# Inductance gain from one magnetic film

**Student:** A film of relative permeability $\mu$ lies right under my spiral. Why shouldn't the inductance grow by a factor $\mu$?

**Lecturer:** Because the film occupies one side of the current and the field occupies both. The claim has two parts.

- A thick film multiplies the inductance by $2\mu/(\mu+1)$, which is below 2 for every finite $\mu$.
- A thin film of high $\mu$ and thickness $t$ adds the fraction $\mu qt/(2+\mu qt)$ to the film-free energy of a current pattern with in-plane wavenumber $q$.

**Student:** Under which premises?

**Lecturer:** These four, in SI units:

1. The fields are magnetostatic. No currents are induced in the film, the metal or the substrate.
2. The current flows in the plane $z=0$, as a sheet of zero thickness, and it is closed: $\nabla\cdot\mathbf K=0$, with $\mathbf K$ the current per unit width.
3. The film fills $-t<z<0$ and has no lateral edges. It is linear and isotropic, with real $\mu>1$. Everywhere else, copper included, the relative permeability is 1.
4. The inductance $L$ is defined by the field energy $W=\tfrac12 LI^2$, and we compare energies at the same current $I$.

## One wavenumber

**Student:** A spiral isn't a sine wave, though.

**Lecturer:** A closed planar current is a sum of sine waves. In Fourier space $\nabla\cdot\mathbf K=0$ reads $\mathbf q\cdot\mathbf K_{\mathbf q}=0$, so each component flows perpendicular to its own wavevector. Put $x$ along $\mathbf q$, and a component is

$$\mathbf K=K_0\cos(qx)\,\hat{\mathbf y},\qquad q>0 .$$

We solve this one first and add the components afterwards.

Take the vector potential $\mathbf A=a(z)\cos(qx)\,\hat{\mathbf y}$. Then $\mathbf B=\nabla\times\mathbf A$ gives

$$B_x=-a'(z)\cos qx,\qquad B_z=-q\,a(z)\sin qx .$$

Inside each layer $\mathbf H=\mathbf B/(\mu_0\mu)$ is free of curl, so $\partial_zB_x=\partial_xB_z$, which is

$$a''=q^2a .$$

**Student:** And at the interfaces?

**Lecturer:** Continuity of $B_z$ makes $a$ continuous. Continuity of $H_x$ at the lower face of the film makes $a'/\mu$ continuous there. At the current sheet $H_x$ jumps by $H_x(0^+)-H_x(0^-)=K_0\cos qx$, hence

$$\frac{a'(0^-)}{\mu}-a'(0^+)=\mu_0K_0 .$$

Above the sheet the decaying solution is $a=a(0)e^{-qz}$, so $-a'(0^+)=q\,a(0)$. Below the film it is $a=a_t\,e^{q(z+t)}$. The solution in the film that matches both $a$ and $a'/\mu$ at $z=-t$ is

$$a=a_t\left[\cosh q(z+t)+\mu\sinh q(z+t)\right].$$

You can check it: at $z=-t$ it equals $a_t$, and its slope divided by $\mu$ is $qa_t$, the slope on the other side.

Now evaluate it at the sheet. With $T=\tanh qt$, define $Y$ by

$$\frac{a'(0^-)}{\mu}=Yq\,a(0),\qquad Y=\frac{\mu+T}{\mu(1+\mu T)} .$$

The jump condition becomes $q\,a(0)(1+Y)=\mu_0K_0$, so

$$a(0)=\frac{\mu_0K_0}{q(1+Y)} .$$

Without the film, $\mu=1$ gives $Y=1$ and $a(0)=\mu_0K_0/(2q)$.

## From potential to energy

**Student:** You have a potential at the sheet. I asked about inductance, and that involves energy stored everywhere, including inside the film.

**Lecturer:** The two are tied together. Average $\tfrac12\mathbf B\cdot\mathbf H$ over a period in $x$ and integrate over $z$. The energy per area is

$$w=\frac14\int_{-\infty}^{\infty}\frac{a'^2+q^2a^2}{\mu_0\mu(z)}\,dz .$$

In each layer $q^2a=a''$, so the numerator is $(aa')'$ and the integral reduces to boundary terms. Those at $z=-t$ cancel, since $a$ and $a'/\mu$ are continuous. Those at infinity vanish. The sheet leaves

$$w=\frac{a(0)}{4\mu_0}\left[\frac{a'(0^-)}{\mu}-a'(0^+)\right]=\frac14K_0\,a(0).$$

At fixed $K_0$ the energy is therefore proportional to $a(0)$. The ratio of the energies with and without the film is

$$G(q)=\frac{2}{1+Y}=\frac{2\mu(1+\mu T)}{2\mu+(\mu^2+1)T} .$$

Subtracting 1 gives the added fraction:

$$g(q)=G-1=\frac{(\mu^2-1)T}{2\mu+(\mu^2+1)T} .$$

## The thick film

**Student:** Then let me make the film as thick as I like.

**Lecturer:** For $qt\to\infty$, $T\to1$. The denominator of $G$ becomes $(\mu+1)^2$, and

$$G\to\frac{2\mu(1+\mu)}{(\mu+1)^2}=\frac{2\mu}{\mu+1}.$$

This value does not depend on $q$. Every component of the current gains the same factor, so the inductance of any closed planar current gains it too.

**Student:** Couldn't some intermediate thickness do better?

**Lecturer:** No. Divide numerator and denominator of $g$ by $T$:

$$g=\frac{\mu^2-1}{2\mu/T+\mu^2+1}.$$

This rises with $T$, and $T$ rises with $t$. The thick film is the upper limit.

**Student:** I can follow the algebra and still not see where the factor $\mu$ went.

**Lecturer:** Look at $H_x$ just above the sheet. Its amplitude is $h=q\,a(0)/\mu_0$, and just below the sheet the amplitude is $Yh$ with opposite sign. The two must add up to the current: $h(1+Y)=K_0$. Without the film each side takes $K_0/2$. A thick film has $Y=1/\mu$, so a large $\mu$ pushes nearly the whole jump to the upper side, where $h$ approaches $K_0$. That doubles $h$, and with it $a(0)$ and the energy. Since $Y>0$, $h$ cannot reach $K_0$.

## The thin film of high permeability

**Student:** If large $\mu$ pushes the field up, a thin film with enormous $\mu$ should do just as well.

**Lecturer:** It depends on the product $p=\mu qt$. Hold $p$ fixed while $\mu\to\infty$, so that $qt=p/\mu\to0$. Write

$$g=\frac{(\mu-1/\mu)\,T}{2+(\mu+1/\mu)\,T}.$$

Here $\mu T\to p$ and $T/\mu\to0$, which leaves

$$g\to\frac{p}{2+p}=\frac{\mu qt}{2+\mu qt}.$$

At $p=2$ the film adds half of the film-free energy. For $p\ll1$ it adds about $p/2$, however large $\mu$ itself may be.

**Student:** That was a limit. For a real number $\mu$ and a finite $t$, might the short formula promise too little?

**Lecturer:** It never promises too little. For $\mu>1$, replace $\mu^2-1$ in the numerator of $g$ by the larger $\mu^2$, and $\mu^2+1$ in the denominator by the smaller $\mu^2$. Both changes raise the value:

$$g<\frac{\mu T}{2+\mu T}\le\frac{\mu qt}{2+\mu qt}.$$

The last step uses $\tanh qt\le qt$ and the fact that $y/(2+y)$ rises with $y$. So the short formula is an upper bound on $g$ under our premises.

## Adding the components of a spiral

**Student:** A spiral contains many wavenumbers. Which $q$ do I insert?

**Lecturer:** All of them, weighted by energy. Components with different wavevectors are orthogonal over the plane, so their energies add. Smear the turns of a round spiral into an azimuthal sheet current $K(r)$ and drop the radial current of the leads. The expansion is then

$$K(r)=\int_0^\infty \tilde K(q)J_1(qr)\,q\,dq,\qquad \tilde K(q)=\int_0^\infty K(r)J_1(qr)\,r\,dr .$$

Each azimuthal pattern $J_1(qr)$ is a superposition of plane waves with the same $q$, so the ratio of potential to current found above applies to it: $\tilde A(q)=\mu_0G(q)\tilde K(q)/(2q)$. The energy $W=\tfrac12\int KA\,2\pi r\,dr$ becomes, by the Parseval relation of this transform,

$$W=\pi\int_0^\infty\tilde K\tilde A\,q\,dq=\frac{\pi\mu_0}{2}\int_0^\infty\tilde K(q)^2\,G(q)\,dq .$$

**Student:** Can we pick a profile that keeps the transform simple?

**Lecturer:** Take

$$K(r)=K_0\frac rb\,e^{-r^2/2b^2},$$

which is largest at $r=b$. The Gaussian transform is

$$\int_0^\infty e^{-r^2/2b^2}J_0(qr)\,r\,dr=b^2e^{-q^2b^2/2}.$$

Differentiate it with respect to $q$, using $J_0'=-J_1$. The result is

$$\int_0^\infty r^2e^{-r^2/2b^2}J_1(qr)\,dr=qb^4e^{-q^2b^2/2},\qquad \tilde K=K_0b^3q\,e^{-q^2b^2/2}.$$

A radial line crosses all $N$ turns, so $NI=\int_0^\infty K\,dr=K_0b$. With $u=qb$ and $L=2W/I^2$,

$$L=\pi\mu_0N^2b\int_0^\infty u^2e^{-u^2}\,G(u/b)\,du .$$

Without the film $G=1$, the integral is $\sqrt\pi/4$, and

$$L_0=\frac{\pi^{3/2}}{4}\mu_0N^2b .$$

Dividing the two gives the gain of the whole spiral:

$$\frac{L-L_0}{L_0}=\frac{4}{\sqrt\pi}\int_0^\infty u^2e^{-u^2}\,g(u/b)\,du .$$

## Numbers for a film under a copper spiral

**Student:** My film is CoZrTa, 0.5 µm thick, under a copper spiral.

**Lecturer:** Then we treat a model of it. I assume an isotropic relative permeability $\mu=$ 500, a radius $b=$ 100 µm at which the sheet current peaks, and $N=$ 5 turns. The film touches the current plane, as in premises 2 and 3.

First, the film-free inductance is $L_0=$ 4.37 nH.

Second, the film parameter at $q=1/b$ is $\mu t/b=$ 2.50. The short formula gives an added fraction of 0.556 for that single wavenumber.

Third, the integral over all wavenumbers with the full $g$ gives

| Quantity | Value |
|---|---|
| Added fraction $(L-L_0)/L_0$ | 0.559 |
| Inductance with film $L$ | 6.82 nH |
| Added fraction for a thick film, $(\mu-1)/(\mu+1)$ | 0.996 |

**Student:** And if I use the short formula under the integral?

**Lecturer:** It overestimates the added fraction, as the bound requires, by a relative amount of 1.1 × 10⁻⁵.

**Student:** So a permeability of 500 buys me a factor of 1.56.

**Lecturer:** Yes, in this model with its assumed permeability and current profile. A thicker film of the same $\mu$ can raise that factor to at most $2\mu/(\mu+1)=$ 1.996.

The film thickness $t$ runs along the horizontal axis, and the curves show the factor $L/L_0$ of the whole spiral for $\mu=5$, 50 and 500, with $b=$ 100 µm held fixed. A higher permeability moves the rise to thinner films, but each curve levels off at its own $2\mu/(\mu+1)$, below the line at 2.

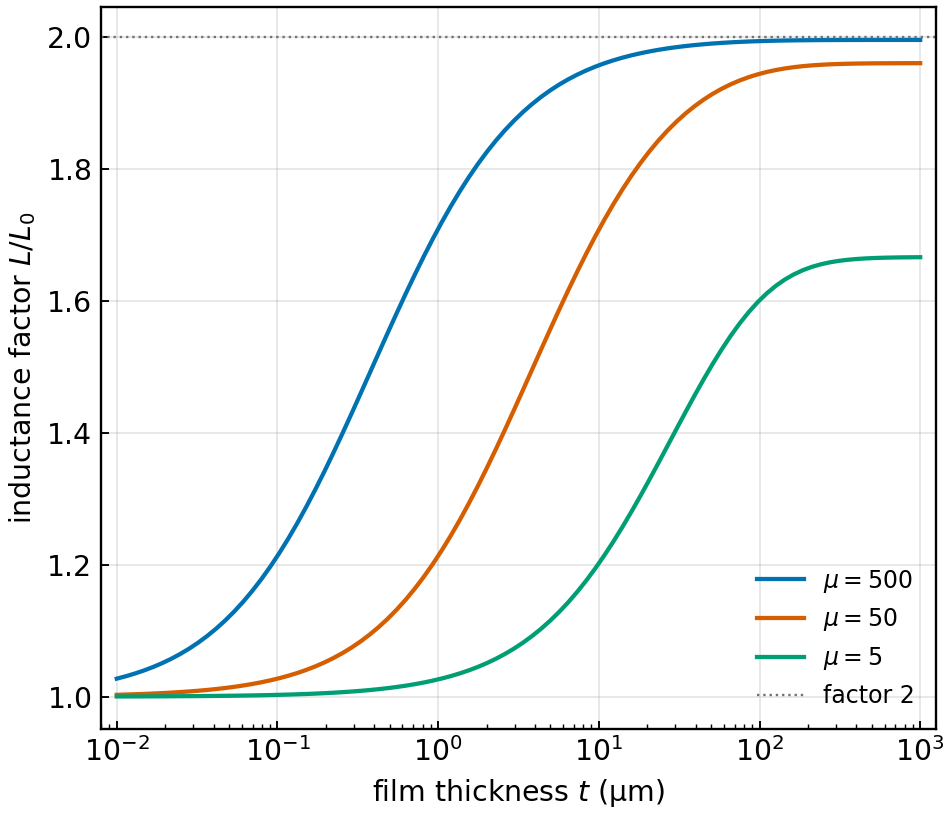

